# Whispering-gallery states of a hard-wall cylinder

## 1. Problem and result

A particle of mass $m_e$ moves freely inside an infinitely long cylinder of radius $R$. The wave function vanishes on the wall. In cylindrical coordinates $\psi=u(r)\,e^{im\varphi}e^{ik_zz}$, with integer $m$. Put $\nu=|m|$. The radial factor obeys

$$u''+\frac{u'}{r}+\Big(\kappa^2-\frac{\nu^2}{r^2}\Big)u=0,\qquad u(R)=0. \tag{1}$$

The solution regular on the axis is $u\propto J_\nu(\kappa r)$. The wall requires $\kappa R=j_{\nu,n}$, the $n$-th positive zero of $J_\nu$. Each pair $(m,n)$ labels a subband,

$$E=\frac{\hbar^2}{2m_e}\Big(k_z^2+\frac{j_{\nu,n}^2}{R^2}\Big). \tag{2}$$

Two facts follow from (1) for real $\nu>0$. Normalise to $\int_0^R u^2\,r\,dr=1$, multiply (1) by $ru$ and integrate:

$$\kappa^2=\int_0^R u'^2\,r\,dr+\nu^2\int_0^R\frac{u^2}{r^2}\,r\,dr>\frac{\nu^2}{R^2}.$$

Hence $j_{\nu,n}>\nu$. Next, the Hellmann–Feynman theorem gives $d\kappa^2/d\nu=2\nu\langle r^{-2}\rangle>0$. Hence $j_{\nu,n}$ increases with $\nu$ at fixed $n$.

**Conventions.** $\mathrm{Ai}$ is the Airy function, the solution of $f''(t)=tf(t)$ that decays for $t\to+\infty$. Its zeros are $0>a_1>a_2>\dots$. They are simple, since a solution with $f=f'=0$ at one point vanishes identically. Define

$$c_n=2^{-1/3}|a_n|,\qquad \rho=\kappa r,\qquad s=R-r,$$

so that $s$ is the depth below the wall. Numerically $a_1$ = −2.3381, $a_2$ = −4.0879, $c_1$ = 1.8558 and $c_2$ = 3.2446. A whispering-gallery state is a state with $n$ fixed and $\nu$ large. All order symbols refer to this limit, and $j$ stands for $j_{\nu,n}$.

**Result.** The zeros are

$$j_{\nu,n}=\nu+c_n\nu^{1/3}+\frac{3}{10}c_n^2\,\nu^{-1/3}+O(\nu^{-1}). \tag{3}$$

For bounded $s/\ell$ the state is

$$u\propto \mathrm{Ai}\Big(a_n+\frac{s}{\ell}\Big)+O(\nu^{-2/3}),\qquad \ell=\frac{R}{(2\nu^2)^{1/3}}. \tag{4}$$

## 2. Route A: boundary layer in the differential equation

**Step 1. Remove the first derivative.** Set $\rho=\nu e^{-x}$. The classical turning point $r=\nu/\kappa$ is at $x=0$ and the axis at $x=+\infty$. The wall is at $x=-\ln(j/\nu)<0$. Since $r\,d/dr=-d/dx$, equation (1) times $r^2$ becomes

$$\frac{d^2u}{dx^2}=\nu^2\big(1-e^{-2x}\big)u.$$

The regular solution behaves as $r^\nu\propto e^{-\nu x}$ near the axis, so it is the one that decays for $x\to+\infty$. The eigenvalue has left the equation and now fixes the position of the wall.

**Step 2. Find the scale.** Near the turning point the right side is $2\nu^2xu$. Put $x=\delta\,t$. The two sides are of the same order in $t$ if $2\nu^2\delta^3=1$, so choose

$$\delta=(2\nu^2)^{-1/3}.$$

Then $\nu^2\delta^2=1/(2\delta)$, and

$$\frac{d^2u}{dt^2}=\frac{1-e^{-2\delta t}}{2\delta}\,u=\big[t-\delta\,t^2+O(\delta^2)\big]u. \tag{5}$$

The order $\nu$ enters through the single parameter $\delta$. Seek $u=u_0+\delta\,u_1+O(\delta^2)$ at fixed $t$, with each term decaying for $t\to+\infty$. In the rest of this section a prime means $d/dt$.

**Step 3. Lowest order.** The equation is $u_0''=tu_0$. Decay excludes the growing solution $\mathrm{Bi}$, so $u_0=\mathrm{Ai}(t)$ up to a constant factor.

**Step 4. First order.** The equation is

$$u_1''-tu_1=-t^2\,\mathrm{Ai}(t).$$

Try $u_1=P\,\mathrm{Ai}+Q\,\mathrm{Ai}'$ with polynomials $P(t)$ and $Q(t)$. Differentiate twice and use $\mathrm{Ai}''=t\,\mathrm{Ai}$:

$$u_1''-tu_1=(P''+Q+2tQ')\,\mathrm{Ai}+(2P'+Q'')\,\mathrm{Ai}'.$$

The conditions are $P''+Q+2tQ'=-t^2$ and $2P'+Q''=0$. Take $Q=bt^2$. The second condition gives $P=-bt$, and the first then gives $5b=-1$. A multiple of $\mathrm{Ai}$ added to $u_1$ rescales $u$ and moves no zero, so it is dropped. Thus

$$u\propto\mathrm{Ai}(t)+\frac{\delta}{5}\big[t\,\mathrm{Ai}(t)-t^2\mathrm{Ai}'(t)\big]+O(\delta^2). \tag{6}$$

**Step 5. Locate the zeros.** Put $t=a_n+\delta\,\eta$ in (6) and use $\mathrm{Ai}(a_n)=0$. The terms of order $\delta$ give

$$\mathrm{Ai}'(a_n)\Big(\eta-\frac{a_n^2}{5}\Big)=0.$$

The zero of $\mathrm{Ai}$ is simple, so $u$ vanishes at

$$t_n=a_n+\frac{\delta}{5}a_n^2+O(\delta^2). \tag{7}$$

The labels match. By $j>\nu$ there is no zero with $t\ge0$. On a bounded interval of negative $t$ the zeros of $u$ tend one to one to those of $\mathrm{Ai}$, and $\rho$ grows as $t$ falls. So $t_n$ belongs to the $n$-th zero of $J_\nu$.

**Step 6. Return to $j$.** The wall sits at $t_n$, so $j=\nu e^{-\delta t_n}$. Expand with $a_n=-|a_n|$:

$$\frac{j}{\nu}=1+\delta|a_n|+\Big(\frac12-\frac15\Big)\delta^2a_n^2+O(\delta^3).$$

The $1/2$ comes from the exponential and the $-1/5$ from the shift (7). Now $\delta|a_n|=c_n\nu^{-2/3}$ and $\nu\delta^3=1/(2\nu)$. Multiplying by $\nu$ gives (3).

**Step 7. The state.** From $\rho=\nu e^{-\delta t}$,

$$t-t_n=\frac1\delta\ln\frac{R}{R-s}=\frac{s}{\ell}+O(\delta),\qquad \ell=R\delta,$$

for bounded $s/\ell$. With (7), $t=a_n+s/\ell+O(\delta)$. Inserting this in (6) gives (4).

## 3. Route B: merging saddle points in a sum of plane waves

**Step 1. Build the state from plane waves.** Take $m=\nu$, a positive integer; negative $m$ follows by the reflection $\varphi\to-\varphi$. Superpose plane waves of transverse wave number $\kappa$ over all directions $\chi$, with weight $e^{i\nu\chi}$. The substitution $\chi=\varphi+\pi/2+\theta$ gives

$$\frac1{2\pi}\int_0^{2\pi}e^{i\rho\cos(\chi-\varphi)}e^{i\nu\chi}\,d\chi=i^\nu e^{i\nu\varphi}J_\nu(\rho),$$

where the radial factor is Bessel's integral

$$J_\nu(\rho)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{i\Phi(\theta)}\,d\theta,\qquad \Phi=(\nu-\rho)\theta+\rho(\theta-\sin\theta). \tag{8}$$

A superposition of plane waves is regular on the axis, so no decay condition has to be imposed.

**Step 2. Find the saddles.** The phase is stationary where $\cos\theta=\nu/\rho$. For $\rho>\nu$ there are two real saddles, and for $\rho<\nu$ two imaginary ones. They merge at $\theta=0$ when $\rho=\nu$. There $\Phi''=\rho\sin\theta$ vanishes as well, so the cubic term of $\Phi$ must stay in the exponent. Scale it to a standard form with

$$\epsilon=\Big(\frac2\rho\Big)^{1/3},\qquad \theta=\epsilon\tau,\qquad y=(\nu-\rho)\,\epsilon.$$

Since $\theta-\sin\theta=\theta^3/6-\theta^5/120+\dots$ and $\rho\epsilon^3=2$,

$$\Phi=y\tau+\frac{\tau^3}{3}-\frac{\epsilon^2\tau^5}{60}+O(\epsilon^4\tau^7). \tag{9}$$

The limit to be taken is $\epsilon\to0$ at bounded $y$.

**Step 3. Move the contour.** Write $\theta=\alpha+i\beta$. On the half-lines $\alpha=\pm\pi$, $\beta\ge0$, the integrand has modulus $e^{-\nu\beta-\rho\sinh\beta}$. For integer $\nu$ it takes the same values on both. Add the left half-line run downward and the right one run upward; the two additions cancel. By Cauchy's theorem the path from $-\pi+i\infty$ to $\pi+i\infty$ can be moved onto the curve

$$\cosh\beta=\frac{\alpha}{\sin\alpha},\qquad \beta\ge0,\qquad -\pi<\alpha<\pi.$$

On this curve the real part of $\theta-\sin\theta$ vanishes:

$$\theta-\sin\theta=ig,\qquad g=\beta-\cos\alpha\,\sinh\beta.$$

The derivative $1-\cos\theta$ has no zero on the curve apart from the origin. So $g$ rises monotonically from zero to infinity along each branch. Near the origin $\beta\simeq|\alpha|/\sqrt3$: the branches leave at the angles $\pi/6$ and $5\pi/6$, with $g\simeq|\theta|^3/6$. Far out $g$ grows as $e^\beta/2$.

The modulus of the integrand is now $\exp(-y\beta/\epsilon-\rho g)$. For bounded $y$ the term $\rho g$ dominates once $|\theta|\gg\epsilon$. The integral is therefore concentrated at $\tau$ of order one. Laplace's method applies: expand the small terms of (9) out of the exponent and integrate term by term.

**Step 4. Integrate.** Let $\Gamma$ run from $\infty\,e^{5\pi i/6}$ through the origin to $\infty\,e^{\pi i/6}$. Then

$$J_\nu(\rho)=\frac{\epsilon}{2\pi}\int_\Gamma e^{i(y\tau+\tau^3/3)}\Big[1-\frac{i\epsilon^2\tau^5}{60}+O(\epsilon^4)\Big]d\tau.$$

The first term is Airy's integral,

$$\mathrm{Ai}(y)=\frac1{2\pi}\int_\Gamma e^{i(y\tau+\tau^3/3)}\,d\tau.$$

Each derivative with respect to $y$ brings down $i\tau$, and $(i\tau)^5=i\tau^5$. The second term is thus a fifth derivative of $\mathrm{Ai}$. The product $(\tau^2+y)\,e^{i(y\tau+\tau^3/3)}$ is a total derivative in $\tau$ and integrates to zero, which gives $\mathrm{Ai}''=y\,\mathrm{Ai}$. Differentiate three more times:

$$\mathrm{Ai}'''=\mathrm{Ai}+y\,\mathrm{Ai}',\qquad \mathrm{Ai}^{(4)}=y^2\mathrm{Ai}+2\,\mathrm{Ai}',\qquad \mathrm{Ai}^{(5)}=4y\,\mathrm{Ai}+y^2\mathrm{Ai}'.$$

Therefore

$$J_\nu(\rho)=\epsilon\Big\{\mathrm{Ai}(y)-\frac{\epsilon^2}{60}\big[4y\,\mathrm{Ai}(y)+y^2\mathrm{Ai}'(y)\big]+O(\epsilon^4)\Big\}. \tag{10}$$

**Step 5. Locate the zeros.** Near $y=a_n$ the braces equal $\mathrm{Ai}'(a_n)\,(y-a_n-\epsilon^2a_n^2/60)$ up to $O(\epsilon^4)$. They vanish at

$$y_n=a_n+\frac{\epsilon^2a_n^2}{60}+O(\epsilon^4).$$

The variable $y$ falls monotonically as $\rho$ grows, and $j>\nu$ excludes zeros with $y\ge0$. So $y_n$ belongs to the $n$-th zero of $J_\nu$. Set $\rho=j$ and use $\nu=j+y_n/\epsilon$, with $a_n^2=2^{2/3}c_n^2$:

$$\nu=j-c_n\,j^{1/3}+\frac{c_n^2}{30}\,j^{-1/3}+O(j^{-1}). \tag{11}$$

**Step 6. Revert the series.** To first order (11) gives $j=\nu+c_n\nu^{1/3}+O(\nu^{-1/3})$. Hence

$$j^{1/3}=\nu^{1/3}+\frac{c_n}{3}\nu^{-1/3}+O(\nu^{-1}),\qquad j^{-1/3}=\nu^{-1/3}+O(\nu^{-1}).$$

Put these back in (11):

$$j=\nu+c_n\nu^{1/3}+\Big(\frac13-\frac1{30}\Big)c_n^2\,\nu^{-1/3}+O(\nu^{-1}).$$

Since $1/3-1/30=3/10$, this is (3).

**Step 7. The state.** At depth $s$ the argument is $\rho=j(1-s/R)$, so

$$y=(\nu-j)\,\epsilon+j\epsilon\,\frac sR.$$

For bounded $s/\ell$, both $\rho$ and $j$ equal $\nu$ up to a relative correction $O(\nu^{-2/3})$. To that order the first term is $a_n$, and $j\epsilon=(2\nu^2)^{1/3}=R/\ell$. Equation (10) becomes

$$J_\nu(\kappa r)=\Big(\frac2\nu\Big)^{1/3}\Big[\mathrm{Ai}\Big(a_n+\frac s\ell\Big)+O(\nu^{-2/3})\Big]. \tag{12}$$

This is (4), with the amplitude included.

## 4. What each route assumes

**Both routes** take a circular cross-section, a constant potential inside and a wave function that vanishes on the wall. Both hold $n$ fixed as $\nu\to\infty$, which keeps $t$ and $y$ bounded between the turning point and the wall. The expansion parameter in (3) is $\delta|a_n|=c_n\nu^{-2/3}$. Both use $j>\nu$ and the simplicity of the Airy zeros to label the states.

**Route A** uses the radial equation and no representation of its solution. It takes as a premise that the regular solution has an expansion in powers of $\delta$ at fixed $t$, and that decay toward the axis may be imposed on each term. The equation is homogeneous, so the amplitude stays undetermined. The order $\nu$ may be any large real number. The route therefore covers the hard-wall sphere too: its radial factor for angular momentum $l$ is $r^{-1/2}J_{l+1/2}(\kappa r)$, so (3) holds with $\nu=l+1/2$.

**Route B** uses Bessel's integral, the analyticity of its integrand and Laplace's method. The cancellation of the two half-lines in Step 3 needs integer $\nu$. The form of the expansion is an outcome here: powers of $\epsilon^2$ arise from the Taylor series of the sine. The route fixes the amplitude, and it yields $\nu$ as a function of $j$ before any reversion.

**Agreement beyond the zeros.** Put $\rho=\nu e^{-\delta t}$ in the variables of Route B:

$$\epsilon=\Big(\frac2\nu\Big)^{1/3}e^{\delta t/3},\qquad \epsilon^2=2\delta+O(\delta^2),\qquad y=t-\frac{\delta t^2}{6}+O(\delta^2).$$

Then (10) reads

$$\Big(\frac\nu2\Big)^{1/3}J_\nu=\mathrm{Ai}+\delta\Big[\Big(\frac13-\frac2{15}\Big)t\,\mathrm{Ai}-\Big(\frac16+\frac1{30}\Big)t^2\mathrm{Ai}'\Big]+O(\delta^2).$$

Both round brackets equal $1/5$, so this is (6). For integer $\nu$, Route B thus proves the premise of Route A through first order.

**Numerical check.** The table compares (3) with roots of $J_\nu$ found numerically. The last column is $B=(j-\nu-c_n\nu^{1/3})\,\nu^{1/3}/c_n^2$, formed from the numerical root. By (3) it tends to $3/10$.

| $\nu$ | $n$ | two terms | three terms | numerical root | $B$ |
|---|---|---|---|---|---|
| 10 | 1 | 13.9981 | 14.4777 | 14.4755 | 0.2987 |
| 10 | 2 | 16.9903 | 18.4562 | 18.4335 | 0.2953 |
| 100 | 1 | 108.6137 | 108.8362 | 108.8362 | 0.2999 |
| 100 | 2 | 115.0601 | 115.7406 | 115.7394 | 0.2995 |

For each $n$, $B$ is closer to $3/10$ at the larger $\nu$.

## 5. The wall layer

Work to leading order, where $r\,dr$ becomes $R\,ds$ and $t=a_n+s/\ell$. The Airy equation gives two antiderivatives:

$$\int\mathrm{Ai}^2dt=t\,\mathrm{Ai}^2-\mathrm{Ai}'^2,\qquad \int t\,\mathrm{Ai}^2dt=\frac13\big(t^2\mathrm{Ai}^2-t\,\mathrm{Ai}'^2+\mathrm{Ai}\,\mathrm{Ai}'\big).$$

Between $a_n$ and infinity the integrals are $\mathrm{Ai}'(a_n)^2$ and $a_n\mathrm{Ai}'(a_n)^2/3$. Hence $\langle t\rangle=a_n/3$. The normalised state and its mean depth are

$$u=\frac{\mathrm{Ai}(a_n+s/\ell)}{\sqrt{R\ell}\;\mathrm{Ai}'(a_n)},\qquad \langle s\rangle=\frac23|a_n|\,\ell=\frac23c_nR\,\nu^{-2/3}. \tag{13}$$

The turning point $t=0$ lies at depth $|a_n|\ell$. The state has $n-1$ nodes between the wall and this depth, and it decays beyond. All these lengths scale as $R\nu^{-2/3}$.

Squaring (3) gives the subband bottom,

$$E_{\nu,n}=\frac{\hbar^2}{2m_eR^2}\Big[\nu^2+2c_n\nu^{4/3}+\frac85c_n^2\nu^{2/3}+O(1)\Big].$$

The first term is the centrifugal potential $\hbar^2\nu^2/(2m_er^2)$ at the wall. Moving inward, this potential rises with slope $F=\hbar^2\nu^2/(m_eR^3)$. The slope and the wall form a triangular well of length scale $(\hbar^2/2m_eF)^{1/3}=\ell$. The second term equals $|a_n|F\ell$, the $n$-th level of that well.

## 6. Largest $m$ that conducts in a metal wire

Model a round metal interconnect as the cylinder of Section 1, filled with independent electrons of the free-electron mass. The Fermi wave number is assumed to be $k_F$ = 10 nm$^{-1}$ at every radius, so $E_F=\hbar^2k_F^2/2m_e$ = 3.81 eV. Take zero temperature, vanishing bias, no scattering and reflectionless contacts. All numbers below belong to this model.

Under these conditions the Landauer formula gives a conductance $2e^2/h$, spin included, for each subband whose bottom lies below $E_F$. By (2), the subband $(m,n)$ conducts if

$$j_{|m|,n}<X,\qquad X=k_FR.$$

The zeros increase with both $n$ and $\nu$. The largest conducting $|m|$ therefore has $n=1$. It is the largest integer $m_{\max}$ below the real number $\nu_*$ defined by $j_{\nu_*,1}=X$. Equation (11) is the reversion of (3), so by Route A it holds for real order. For large $X$,

$$\nu_*=X-c_1X^{1/3}+\frac{c_1^2}{30}X^{-1/3}+O(X^{-1}). \tag{14}$$

A classical electron at the Fermi energy has angular momentum up to $\hbar X$, reached when it moves along the wall in the plane of the cross-section. The quantum limit is lower by $\hbar c_1X^{1/3}$ to leading order, because part of the energy goes into confinement in the triangular well. This deficit grows with $R$, while its fraction $c_1X^{-2/3}$ of the classical limit falls.

The table compares (14) with the largest root of $J_\nu(X)=0$ in $\nu$, found numerically.

| $R$ (nm) | $X$ | $\nu_*$ from (14) | numerical $\nu_*$ | $m_{\max}$ |
|---|---|---|---|---|
| 1 | 10 | 6.0552 | 6.0552 | 6 |
| 2 | 20 | 15.0050 | 15.0051 | 15 |
| 5 | 50 | 43.1945 | 43.1946 | 43 |
| 10 | 100 | 91.4111 | 91.4111 | 91 |

The two columns give the same $m_{\max}$ in each row. At $R$ = 2 nm the third term of (14) decides the integer: two terms give 14.963, which would miss the conducting pair $m=\pm m_{\max}$, $n=1$.

Now take $R$ = 5 nm, where $m_{\max}$ = 43.

- The subbands with $n=1$ supply $2m_{\max}+1$ = 87 channels of conductance $2e^2/h$ each.
- By (2) and (3), the bottom of the last conducting pair with $n=1$, $m=\pm m_{\max}$, lies 31 meV below $E_F$. That of the next pair with $n=1$ lies 130 meV above it.
- The next pair with $n=1$ opens at $R=j_{m_{\max}+1,1}/k_F$ = 5.08 nm and adds $4e^2/h$ to the conductance.
- The last conducting pair with $n=1$ has $\ell$ = 0.323 nm. Its mean depth from (13) is 0.504 nm, and quadrature of the Bessel state gives 0.449 nm. The relative difference is smaller than the expansion parameter $c_1m_{\max}^{-2/3}$ = 0.151.

For large $X$, put $\nu\simeq X$ in (4). The conducting states of largest angular momentum then occupy a layer of scale

$$\ell\simeq\Big(\frac{R}{2k_F^2}\Big)^{1/3},$$

which thickens as $R^{1/3}$ while its share of the radius falls as $(k_FR)^{-2/3}$.

A single peak close to the wall holds most of the state, as the radial factor $u$ against the depth $s$ shows for $R$ = 5 nm, $m$ = 43 and $n=1$. Both the normalised Bessel state and its Airy form (13) decay beyond the leading-order turning point, at $|a_1|\ell$ = 0.76 nm. The Bessel state peaks somewhat higher and falls off sooner, in line with its smaller mean depth.

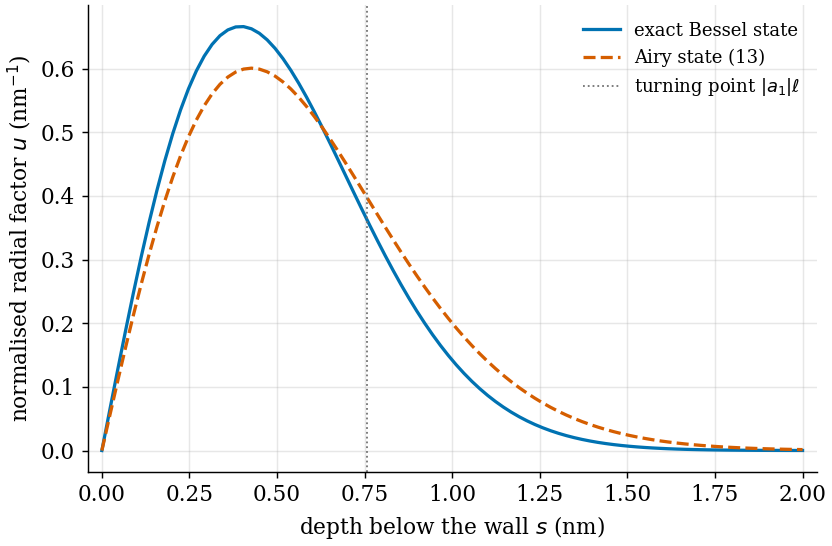

